# 3j and 6j symbols as Hahn, dual Hahn and Racah polynomials

We set $\hbar=1$ and use Condon–Shortley phases. The rising factorial is $(y)_k=y(y+1)\cdots(y+k-1)$, with $(y)_0=1$, and

$${}_{r+1}F_r\left(\begin{matrix}a_0,\dots,a_r\\ b_1,\dots,b_r\end{matrix};z\right)=\sum_{k\ge0}\frac{(a_0)_k\cdots(a_r)_k}{(b_1)_k\cdots(b_r)_k}\,\frac{z^k}{k!}.$$

A terminating series at $z=1$ is called balanced if the sum of its lower parameters exceeds that of its upper parameters by one. Fix an integer $N\ge0$ and real parameters with

$$1\le\mu\le\min(\sigma,\tau),\qquad \nu=\sigma+\tau+1+N-\mu. \tag{1}$$

For $n,x\in\{0,\dots,N\}$ define the balanced series, summed up to $k=n$,

$$R_n(x)={}_4F_3\left(\begin{matrix}-n,\ n+\sigma,\ -x,\ x+\tau\\ \mu,\ \nu,\ -N\end{matrix};1\right). \tag{2}$$

Its dependence on $x$ lies in the factors

$$\phi_k(x)=(-x)_k(x+\tau)_k=\prod_{i=0}^{k-1}\left[i(i+\tau)-x(x+\tau)\right].$$

Thus $R_n$ is a polynomial of degree $n$ in $x(x+\tau)$, the **Racah polynomial**. It obeys $R_n(0)=R_0(x)=1$ and is unchanged by the duality $(n,\sigma)\leftrightarrow(x,\tau)$.

## Problem 1. The difference equation

Let

$$B(x)=\frac{(x+\tau)(x+\mu)(x+\nu)(x-N)}{(2x+\tau)(2x+\tau+1)},\qquad D(x)=\frac{x(x+\tau-\mu)(x+\tau-\nu)(x+\tau+N)}{(2x+\tau-1)(2x+\tau)}, \tag{3}$$

with $D(0)=0$, and let $\mathcal Ly(x)=B(x)[y(x+1)-y(x)]+D(x)[y(x-1)-y(x)]$. Show that $\mathcal LR_n=n(n+\sigma)R_n$.

**Solution.** Since $B(N)=D(0)=0$, the operator acts on functions on $\{0,\dots,N\}$. Taking out common factors gives

$$\phi_k(x+1)-\phi_k(x)=-k(2x+\tau+1)(-x)_{k-1}(x+\tau+1)_{k-1}.$$

Using this at $x$ and at $x-1$, we find

$$\mathcal L\phi_k=-k\,\phi_{k-1}\,\frac{G(x)-G(-x-\tau)}{2x+\tau},\qquad G(x)=(x+\tau+k-1)(x+\mu)(x+\nu)(x-N).$$

The substitution $x\to-x-\tau$ reverses the sign of $x+\tau/2$. The quotient is therefore an even quadratic in $x+\tau/2$, that is, a linear function of $x(x+\tau)$. Its slope is $k-1+\mu+\nu-N-\tau$, which equals $k+\sigma$ by (1). At $x=k-1$, where $\phi_k/\phi_{k-1}$ vanishes, its value is $(\mu+k-1)(\nu+k-1)(k-1-N)$. Hence

$$\mathcal L\phi_k=k(k+\sigma)\phi_k-k(\mu+k-1)(\nu+k-1)(k-1-N)\phi_{k-1}.$$

A sum $\sum_kc_k\phi_k$ is then an eigenfunction with eigenvalue $n(n+\sigma)$ if

$$\frac{c_{k+1}}{c_k}=\frac{(k-n)(k+n+\sigma)}{(k+1)(k+\mu)(k+\nu)(k-N)}.$$

With $c_0=1$ these are the coefficients of (2).

## Problem 2. An orthogonal matrix

Define

$$W_\tau(x)=\frac{2x+\tau}{\tau}\,\frac{(\tau)_x(\mu)_x(\nu)_x(-N)_x}{x!\,(\tau+1-\mu)_x(\tau+1-\nu)_x(\tau+1+N)_x}, \tag{4}$$

and let $W_\sigma(n)$ be its dual. Show that both weights have the same sum $Z$, and that the matrix

$$O_{nx}=\sqrt{\frac{W_\sigma(n)W_\tau(x)}{Z}}\;R_n(x) \tag{5}$$

is orthogonal.

**Solution.** By (1), $B(x)<0$ for $x<N$ and $D(x)<0$ for $x>0$. The weight satisfies $W_\tau(0)=1$ and $W_\tau(x)B(x)=W_\tau(x+1)D(x+1)$, so it is positive. Conjugation with $(-1)^x\sqrt{W_\tau(x)}$ turns $\mathcal L$ into the symmetric tridiagonal matrix

$$K_{xx}=-B(x)-D(x),\qquad K_{x,x-1}=\sqrt{B(x-1)D(x)}. \tag{6}$$

Its eigenvectors are $(-1)^x\sqrt{W_\tau(x)}\,R_n(x)$. The eigenvalues $n(n+\sigma)$ are distinct, so

$$\sum_xW_\tau(x)R_n(x)R_{n'}(x)=h_n\delta_{nn'}$$

with positive $h_n$. The square matrix $\sqrt{W_\tau(x)/h_n}\,R_n(x)$ has orthonormal rows and hence orthonormal columns. The product of column $x$ with column $0$ gives $\sum_nR_n(x)/h_n=\delta_{x0}$. The dual of the orthogonality relation gives

$$\sum_nW_\sigma(n)R_n(x)=\delta_{x0}\sum_nW_\sigma(n).$$

The matrix $R_n(x)$ is invertible, so $h_n=Z/W_\sigma(n)$ with $Z=\sum_nW_\sigma(n)$. Setting $n=0$ shows that $Z=\sum_xW_\tau(x)$ as well, which completes the proof.

## Problem 3. Hahn and dual Hahn polynomials

Let $\tau\to\infty$ at fixed $\sigma,\mu,N$, and write $\alpha=\mu-1$, $\beta=\sigma-\mu$. Find the limits of the polynomials, their weights and their difference equations.

**Solution.** Since $\nu/\tau\to1$, we have $(x+\tau)_k/(\nu)_k\to1$, and $R_n(x)$ tends to

$$Q_n(x)={}_3F_2\left(\begin{matrix}-n,\ n+\alpha+\beta+1,\ -x\\ \alpha+1,\ -N\end{matrix};1\right). \tag{7}$$

As a polynomial of degree $n$ in $x$ this is the **Hahn polynomial**. As a polynomial of degree $x$ in $n(n+\sigma)$, with $\sigma=\alpha+\beta+1$, it is the **dual Hahn polynomial**. The weights $W_\tau$ and $W_\sigma$ tend to

$$w(x)=\frac{(\alpha+1)_x(-N)_x}{x!\,(-\beta-N)_x},\qquad \rho(n)=\frac{2n+\sigma}{\sigma}\,\frac{(-1)^n(\sigma)_n(\alpha+1)_n(-N)_n}{n!\,(\beta+1)_n(\sigma+1+N)_n}.$$

The Chu–Vandermonde sum gives $Z_H=\sum_xw(x)=(\sigma+1)_N/(\beta+1)_N$. The orthogonality of the rows and columns of (5) becomes

$$\sum_xw(x)Q_n(x)Q_{n'}(x)=\frac{Z_H}{\rho(n)}\delta_{nn'},\qquad \sum_n\rho(n)Q_n(x)Q_n(x')=\frac{Z_H}{w(x)}\delta_{xx'}. \tag{8}$$

In the difference equation, $-B\to u$ and $-D\to v$, where

$$u(x)=(x+\alpha+1)(N-x),\qquad v(x)=x(N+\beta+1-x).$$

The dual difference equation, divided by $-\tau$, tends to

$$-xQ_n=A_n(Q_{n+1}-Q_n)+C_n(Q_{n-1}-Q_n), \tag{9}$$

$$A_n=\frac{(n+\sigma)(n+\alpha+1)(N-n)}{(2n+\sigma)(2n+\sigma+1)},\qquad C_n=\frac{n(n+\beta)(n+\sigma+N)}{(2n+\sigma-1)(2n+\sigma)},$$

with $C_0=0$.

## Problem 4. Clebsch–Gordan coefficients and 3j symbols

For $|j_1-j_2|\le M\le j_1+j_2$, express $\langle j_1m_1\,j_2m_2|JM\rangle$ through $Q_n(x)$. Then find $\langle JM|j_{1z}|J-1,M\rangle$.

**Solution.** Put

$$x=j_1-m_1,\quad n=J-M,\quad N=j_1+j_2-M,\quad \alpha=M-j_1+j_2,\quad \beta=M+j_1-j_2.$$

Then $\alpha,\beta\ge0$, and both $x$ and $n$ run from $0$ to $N$. On $|JM\rangle$ the operator $J_-J_+$ has the eigenvalue $J(J+1)-M(M+1)=n(n+\sigma)$, since $\sigma=2M+1$. In the product basis its diagonal element is

$$(j_2-m_2)(j_2+m_2+1)+(j_1-m_1)(j_1+m_1+1)=u(x)+v(x).$$

Its term $j_{1-}j_{2+}$ takes $x-1$ to $x$ with the element $\sqrt{u(x-1)v(x)}$. So $J_-J_+$ is the limit of the matrix (6), and the coefficients form its normalised eigenvectors. The Condon–Shortley convention makes the component with $m_1=j_1$, that is $x=0$, positive. Therefore

$$\boxed{\langle j_1m_1\,j_2m_2|JM\rangle=(-1)^x\sqrt{\frac{w(x)\rho(n)}{Z_H}}\;Q_n(x)} \tag{10}$$

and the 3j symbol follows from its definition,

$$\begin{pmatrix}j_1&j_2&J\\m_1&m_2&-M\end{pmatrix}=\frac{(-1)^{j_1-j_2+M}}{\sqrt{2J+1}}\,\langle j_1m_1\,j_2m_2|JM\rangle.$$

Apart from the phase and the weights, the coefficient is a Hahn polynomial of degree $J-M$ in $m_1$ and a dual Hahn polynomial of degree $j_1-m_1$ in $J(J+1)$. The unitarity sums over $m_1$ and over $J$ are the two relations (8). Other values of $M$ are brought into the stated range by reversing all projections and by the Regge symmetry that interchanges $M$ with $j_1-j_2$.

Because $j_{1z}=j_1-x$, equation (9) gives the action of $j_{1z}$ in the coupled basis. With $\rho(n)/\rho(n-1)=A_{n-1}/C_n$, the element between $n-1$ and $n$ is $\sqrt{A_{n-1}C_n}$, or

$$\langle JM|j_{1z}|J-1,M\rangle=g\sqrt{J^2-M^2},\qquad g=\frac{\sqrt{[J^2-(j_1-j_2)^2][(j_1+j_2+1)^2-J^2]}}{2J\sqrt{4J^2-1}}. \tag{11}$$

By the Wigner–Eckart theorem $g$ is independent of $M$, so (11) extends to all projections.

## Problem 5. The 6j symbol

Write $a,b,c$ for $j_1,j_2,j_3$, $d$ for the total angular momentum, $e=j_{12}$ and $f=j_{23}$. The recoupling matrix is

$$U_{ef}=\langle(ab)e,c;d\,|\,a,(bc)f;d\rangle=(-1)^{a+b+c+d}\sqrt{(2e+1)(2f+1)}\begin{Bmatrix}a&b&e\\c&d&f\end{Bmatrix}.$$

Express it through $R_n(x)$ when $N=a+b+c-d$ satisfies $0\le N\le2\min(a,b,c)$. Use the following form of the Wigner–Eckart theorem for scalar products: if a vector $\mathbf V$ commutes with $\mathbf j_1$ and $\langle fm|V_z|f-1,m\rangle=g\sqrt{f^2-m^2}$, then

$$\langle a,f;d|\,2\,\mathbf j_1\!\cdot\!\mathbf V\,|a,f-1;d\rangle=g\sqrt{[f^2-(a-d)^2][(a+d+1)^2-f^2]}.$$

**Solution.** The triangle conditions give $d-c\le e\le a+b$ and $d-a\le f\le b+c$. Put

$$n=e-d+c,\quad x=f-d+a,\quad \sigma=2(d-c)+1,\quad \tau=2(d-a)+1,\quad \mu=2b-N+1,\quad \nu=2d+2. \tag{12}$$

Both $n$ and $x$ run from $0$ to $N$. The conditions (1) hold, since $\sigma-\mu=2a-N$ and $\tau-\mu=2c-N$.

The rows of $U$ are the eigenvectors of $\mathbf j_{12}^2=\mathbf j_1^2+\mathbf j_2^2+2\,\mathbf j_1\cdot\mathbf j_2$ in the basis labelled by $f$. This matrix is tridiagonal because $\mathbf j_2$ is a vector. With the abbreviation $\bar y=y(y+1)$, the projection theorem gives

$$\langle f|\mathbf j_{12}^2|f\rangle=\bar a+\bar b+\frac{(\bar f+\bar b-\bar c)(\bar d-\bar f-\bar a)}{2\bar f},$$

where the last term is absent for $f=0$. Taking $\mathbf V=\mathbf j_2$, with $g$ from (11) for the coupling $(bc)f$, gives

$$\langle f|\mathbf j_{12}^2|f-1\rangle=\frac{\sqrt{[f^2-(b-c)^2][(b+c+1)^2-f^2][f^2-(a-d)^2][(a+d+1)^2-f^2]}}{2f\sqrt{4f^2-1}}.$$

On the other hand, inserting (12) in (3) yields

$$-B=\frac{(f+d-a+1)(f+b-c+1)(f+a+d+2)(b+c-f)}{(2f+1)(2f+2)},$$

$$-D=\frac{(f+a-d)(f-b+c)(a+d+1-f)(f+b+c+1)}{2f(2f+1)}.$$

Pairing the factors shows that $\sqrt{B(x-1)D(x)}$ is the off-diagonal element. Over a common denominator, $-B-D$ is the diagonal element minus $(d-c)(d-c+1)$. Hence

$$\mathbf j_{12}^2=(d-c)(d-c+1)+K,$$

and the eigenvalues $(d-c)(d-c+1)+n(n+\sigma)$ equal $e(e+1)$.

Each row of $U$ is therefore $(-1)^xO_{nx}$ up to a sign. At $x=0$, where $d=a+f$, Racah's sum for the 6j symbol reduces to one term of sign $(-1)^{c+d+e}$. There $U$ has the sign $(-1)^{a+b-e}=(-1)^{N-n}$, and so

$$\boxed{U_{ef}=(-1)^{N+n+x}\sqrt{\frac{W_\sigma(n)W_\tau(x)}{Z}}\;{}_4F_3\left(\begin{matrix}-n,\ n+\sigma,\ -x,\ x+\tau\\ \mu,\ \nu,\ -N\end{matrix};1\right)} \tag{13}$$

Since $x(x+\tau)=f(f+1)-(d-a)(d-a+1)$, the series is a Racah polynomial of degree $n$ in $j_{23}(j_{23}+1)$. By duality it is also one of degree $x$ in $j_{12}(j_{12}+1)$. The unitarity of $U$ is the orthogonality of these two families.

The condition $N\le2\min(a,b,c)$ says that $d$ is the largest of $a,b,c,d$ and that the largest and smallest together make up at least half the sum of the four. The tetrahedral symmetries of the symbol move the largest into the place of $d$. If the second requirement fails, the Regge symmetry that replaces each of the four by half their sum minus itself reverses the inequality. Thus (13) covers every 6j symbol that satisfies the triangle conditions.

## Problem 6. Large angular momenta

(a) Find the limit of $U_{ef}$ for $c,d,f\to\infty$ at fixed $a,b,e$, $m_1=d-f$ and $M=d-c\ge|a-b|$.

(b) Find the limit of (10) for $j_1,j_2\to\infty$ at fixed $J$, $M$ and $j_1-j_2$, with $m_1/j_1\to\cos\theta$ and $0<\theta<\pi$.

**Solution.** (a) In (12), $n=e-M$, $x=a-m_1$, $N=a+b-M$, $\sigma=2M+1$ and $\mu=M-a+b+1$ stay fixed while $\tau\to\infty$. This is the limit of Problem 3, with the parameters of Problem 4. Comparison of (13) with (10) gives

$$U_{ef}\to(-1)^{a+b-e}\langle a\,m_1\ b\,(M-m_1)|eM\rangle.$$

(b) Now $N\to\infty$ at fixed $n,\alpha,\beta$, and $x/N\to\xi=\sin^2(\theta/2)$. Since $(-x)_k/(-N)_k\to\xi^k$, the series (7) tends to a Jacobi polynomial:

$$Q_n(x)\to{}_2F_1\left(\begin{matrix}-n,\ n+\alpha+\beta+1\\ \alpha+1\end{matrix};\xi\right)=\frac{n!}{(\alpha+1)_n}P_n^{(\alpha,\beta)}(\cos\theta).$$

The weights behave as

$$\frac{Nw(x)}{Z_H}=N\,\frac{\binom{\alpha+x}{x}\binom{\beta+N-x}{N-x}}{\binom{N+\sigma}{N}}\to\frac{\sigma!}{\alpha!\,\beta!}\,\xi^\alpha(1-\xi)^\beta,\qquad \rho(n)\to\frac{2n+\sigma}{\sigma}\,\frac{(\sigma)_n(\alpha+1)_n}{n!\,(\beta+1)_n}.$$

The first sum in (8) thus becomes the Jacobi orthogonality integral. Collecting the factors, with $2n+\sigma=2J+1$, we obtain

$$(-1)^x\sqrt{\frac{N}{2J+1}}\,\langle j_1m_1\,j_2m_2|JM\rangle\to\sqrt{\frac{n!\,(n+\alpha+\beta)!}{(n+\alpha)!\,(n+\beta)!}}\,\sin^\alpha\frac\theta2\,\cos^\beta\frac\theta2\;P_n^{(\alpha,\beta)}(\cos\theta).$$

The right side is Wigner's formula for $d^J_{j_1-j_2,M}(\theta)$, where $d^J_{m'm}(\theta)=\langle Jm'|\exp(-i\theta J_y)|Jm\rangle$. The descent Racah → Hahn → Jacobi is therefore the descent from 6j symbols to 3j symbols to rotation matrices.

## Problem 7. From LS to jj coupling in Pb 6p²

Treat the $6p^2$ configuration of Pb as two equivalent electrons with $l=1$ outside closed shells. Antisymmetry allows the LS states ${}^1S_0$, ${}^3P_{0,1,2}$, ${}^1D_2$ and the jj states $(\tfrac12,\tfrac12)_0$, $(\tfrac12,\tfrac32)_{1,2}$, $(\tfrac32,\tfrac32)_{0,2}$. Find the transformation between the two bases from (13).

**Solution.** We couple in the orders $[(l_1l_2)L,(s_1s_2)S]J$ and $[(l_1s_1)j,(l_2s_2)j']J$. States with even $L+S$, and states with $j=j'$ and even $J$, are antisymmetric as they stand. Their overlap is

$$(2j+1)\sqrt{(2L+1)(2S+1)}\begin{Bmatrix}1&1&L\\ \frac12&\frac12&S\\ j&j&J\end{Bmatrix}.$$

A zero entry reduces a 9j symbol to a 6j symbol. For $J=0$, where $L=S$, and for the singlet with $J=2$, this gives

$$\langle{}^{2S+1}L_0|(j,j)_0\rangle=(-1)^{S+j+3/2}\sqrt{(2S+1)(2j+1)}\begin{Bmatrix}\frac12&\frac12&S\\1&1&j\end{Bmatrix},$$

$$\langle{}^1D_2|(\tfrac32,\tfrac32)_2\rangle=-2\sqrt2\begin{Bmatrix}1&1&2\\ \frac32&\frac32&\frac12\end{Bmatrix}.$$

*The block $J=0$.* Here $(a,b,c,d)=(\tfrac12,\tfrac12,1,1)$, so $N=1$, $(\sigma,\tau,\mu,\nu)=(1,2,1,4)$, $n=S$ and $x=j-\tfrac12$. The phases cancel against those of (13), and the overlap is $O_{nx}$ itself. The Racah polynomial is

$$R_n(x)=1-\tfrac14S(S+1)\left[j(j+1)-\tfrac34\right].$$

By (4) both weights take the values $1,2$, so $Z=3$. With rows ${}^1S_0,{}^3P_0$ and columns $(\tfrac12,\tfrac12)_0,(\tfrac32,\tfrac32)_0$,

$$T_0=\frac1{\sqrt3}\begin{pmatrix}1&\sqrt2\\ \sqrt2&-1\end{pmatrix}.$$

*The block $J=2$.* Here $(a,b,c,d)=(1,1,\tfrac32,\tfrac32)$, so $N=2$, $(\sigma,\tau,\mu,\nu)=(1,2,1,5)$, $n=2$ and $x=0$. The weight $W_\sigma$ takes the values $1,\tfrac52,\tfrac52$, so $Z=6$ and $U=\sqrt{5/12}$. The overlap is $2U/\sqrt5=1/\sqrt3$.

Unitarity fixes the other three elements up to the phases of ${}^3P_2$ and $(\tfrac12,\tfrac32)_2$. We choose these so that the matrix is real, with positive first row and positive determinant. With rows ${}^1D_2,{}^3P_2$ and columns $(\tfrac12,\tfrac32)_2,(\tfrac32,\tfrac32)_2$,

$$T_2=\frac1{\sqrt3}\begin{pmatrix}\sqrt2&1\\-1&\sqrt2\end{pmatrix}.$$

*The block $J=1$* has dimension one, so ${}^3P_1$ and $(\tfrac12,\tfrac32)_1$ are the same state up to a phase.

## Problem 8. Intermediate coupling

Model the $6p^2$ levels by $H=H_{\rm el}+\zeta(\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2)$ within this one configuration. By the Slater–Condon rules, $H_{\rm el}$ has the values $0$, $6F_2$ and $15F_2$ on ${}^3P$, ${}^1D$ and ${}^1S$, measured from ${}^3P$. Take the assumed model parameters $F_2$ = 0.1 eV and $\zeta$ = 0.9 eV. Find the levels and their composition in both bases.

**Solution.** The operator $\mathbf l\cdot\mathbf s$ equals $-1$ for $j=\tfrac12$ and $\tfrac12$ for $j=\tfrac32$. In the jj basis the spin–orbit term is therefore $\mathrm{diag}(-2\zeta,\zeta)$ for $J=0$ and $\mathrm{diag}(-\zeta/2,\zeta)$ for $J=2$. The $J=1$ level lies at $E_1=-\zeta/2$. Transforming with $H^{LS}_J=T_JH^{jj}_JT_J^{\mathsf T}$ gives

$$H_0^{LS}=\begin{pmatrix}15F_2&-\sqrt2\,\zeta\\-\sqrt2\,\zeta&-\zeta\end{pmatrix},\qquad H_0^{jj}=\begin{pmatrix}5F_2-2\zeta&5\sqrt2\,F_2\\5\sqrt2\,F_2&10F_2+\zeta\end{pmatrix},$$

$$H_2^{LS}=\begin{pmatrix}6F_2&\zeta/\sqrt2\\ \zeta/\sqrt2&\zeta/2\end{pmatrix},\qquad H_2^{jj}=\begin{pmatrix}4F_2-\zeta/2&2\sqrt2\,F_2\\2\sqrt2\,F_2&2F_2+\zeta\end{pmatrix}.$$

The eigenvalues are

$$E_0^\pm=\tfrac12(15F_2-\zeta\pm\Gamma_0),\qquad \Gamma_0=\sqrt{(15F_2+\zeta)^2+8\zeta^2},$$

$$E_2^\pm=\tfrac12(6F_2+\zeta/2\pm\Gamma_2),\qquad \Gamma_2=\sqrt{(6F_2-\zeta/2)^2+2\zeta^2}.$$

The projector on the lower level of a block is $(E_J^+-H_J)/\Gamma_J$, and its diagonal elements are the weights of the basis states. For the lower $J=0$ level they are

$$p({}^3P_0)=\frac12+\frac{15F_2+\zeta}{2\Gamma_0},\qquad p(\tfrac12,\tfrac12)=\frac12+\frac{5F_2+3\zeta}{2\Gamma_0},$$

and for the lower $J=2$ level

$$p({}^3P_2)=\frac12+\frac{6F_2-\zeta/2}{2\Gamma_2},\qquad p(\tfrac12,\tfrac32)=\frac12+\frac{3\zeta/2-2F_2}{2\Gamma_2}.$$

The upper level of each block has the same weights on the other basis states. The assumed parameters give the following levels of the model.

| $J$ | Energy above lowest level (eV) | Leading LS state, weight | Leading jj state, weight |
|---|---|---|---|
| 0 | 0 | ${}^3P_0$, 0.843 | $(\tfrac12,\tfrac12)$, 0.957 |
| 1 | 0.999 | ${}^3P_1$, 1 | $(\tfrac12,\tfrac32)$, 1 |
| 2 | 1.33 | ${}^3P_2$, 0.559 | $(\tfrac12,\tfrac32)$, 0.949 |
| 2 | 2.62 | ${}^1D_2$, 0.559 | $(\tfrac32,\tfrac32)$, 0.949 |
| 0 | 3.50 | ${}^1S_0$, 0.843 | $(\tfrac32,\tfrac32)$, 0.957 |

The weight formulas show that $p(\tfrac12,\tfrac12)>p({}^3P_0)$ when $\zeta>5F_2$, and that $p(\tfrac12,\tfrac32)>p({}^3P_2)$ when $\zeta>4F_2$. The model has $\zeta/F_2$ = 9.0, so each of its four mixed levels lies closer to a jj state than to an LS state. For $\zeta/F_2\to\infty$ the lowest level becomes $(\tfrac12,\tfrac12)_0$. Its ${}^1S_0$ and ${}^3P_0$ weights then tend to $\tfrac13$ and $\tfrac23$, the normalised Racah weights $W_\sigma(n)/Z$ of the $J=0$ block.

As $\zeta$ grows from zero at fixed $F_2$ = 0.1 eV, the five levels in the figure move away from the LS terms ${}^3P$, ${}^1D$ and ${}^1S$ at $0$, $6F_2$ and $15F_2$, and ${}^3P$ splits into three. They regroup in the jj pattern, with $E_0^-$ tending to $(\tfrac12,\tfrac12)$, the pair $E_1,E_2^-$ to $(\tfrac12,\tfrac32)$ and the pair $E_2^+,E_0^+$ to $(\tfrac32,\tfrac32)$. The vertical line marks the assumed $\zeta$ = 0.9 eV, where the heights above the lowest curve are the energies in the table.

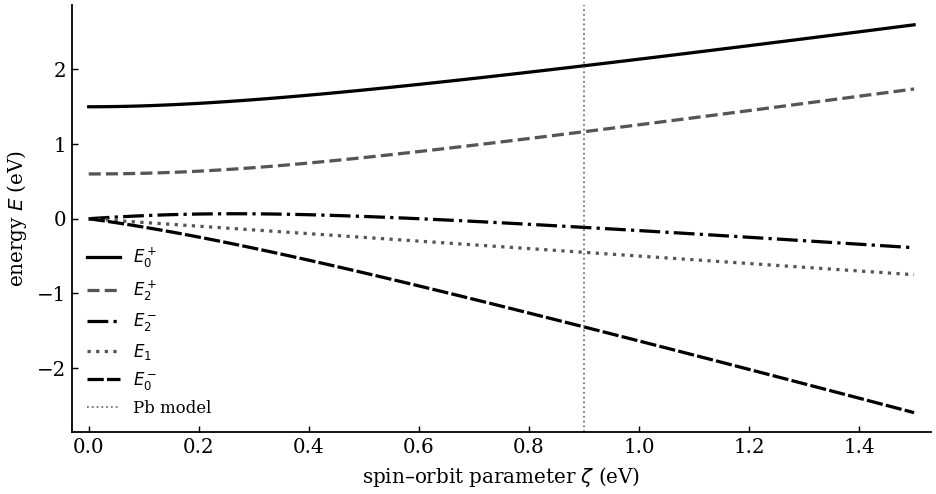

